The claim that a dopant is rejected more strongly as the crystal becomes denser relative to its melt does not follow from panel (a).

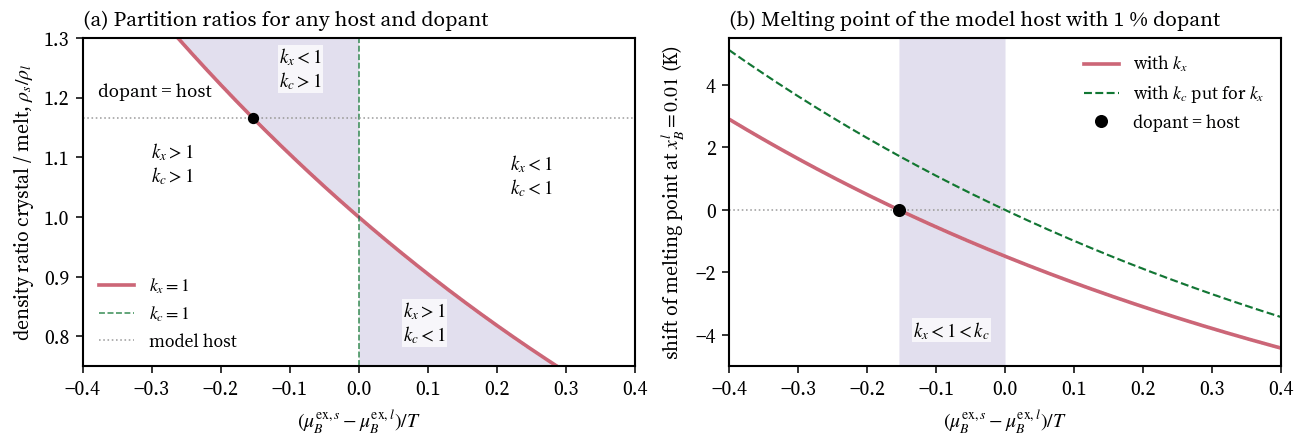

I see how the map invites it. Go straight up at −0.10 on the horizontal axis: near a density ratio of 1.1 you cross the red line, and $k_x$, the crystal-to-melt ratio of dopant atom fractions, falls below one. But this path holds fixed the difference in the dopant's excess chemical potential $\mu_B^{\mathrm{ex}}$ between crystal ($s$) and melt ($l$), in units of $T$ (Boltzmann's constant times temperature). Changing the host's densities generally changes that difference too.

The black dot shows the problem. It marks a dopant that interacts exactly as a host atom does, so $k_x=1$ at any density ratio. Lower the ratio from 1.166 to 1.05 with the dot's abscissa fixed, and the map gives $k_x=1.166/1.05\approx1.11$: a crystal that prefers atoms with the same interactions as its own. In fact the dot must slide down the red line, to $-\ln 1.05\approx-0.05$.

The informative quantity is therefore the signed horizontal distance from the red line, positive to the right. At host coexistence it equals $(g_s-g_l)/T=-\ln k_x$, where $g$ is the free energy of converting one host atom into a dopant in the given phase. The map cannot say how this distance changes as a particular host is compressed.

Panel (b) cannot settle the matter either: it describes one density ratio, in a one-dimensional model host rather than a real material.

Please compute $g_s$ and $g_l$ for the same dopant at several pressures, each at the host's melting temperature for that pressure. The claim stands only if $g_s-g_l$, divided by $T$, rises with the density ratio. Otherwise, please restrict it to a comparison at equal excess-potential difference.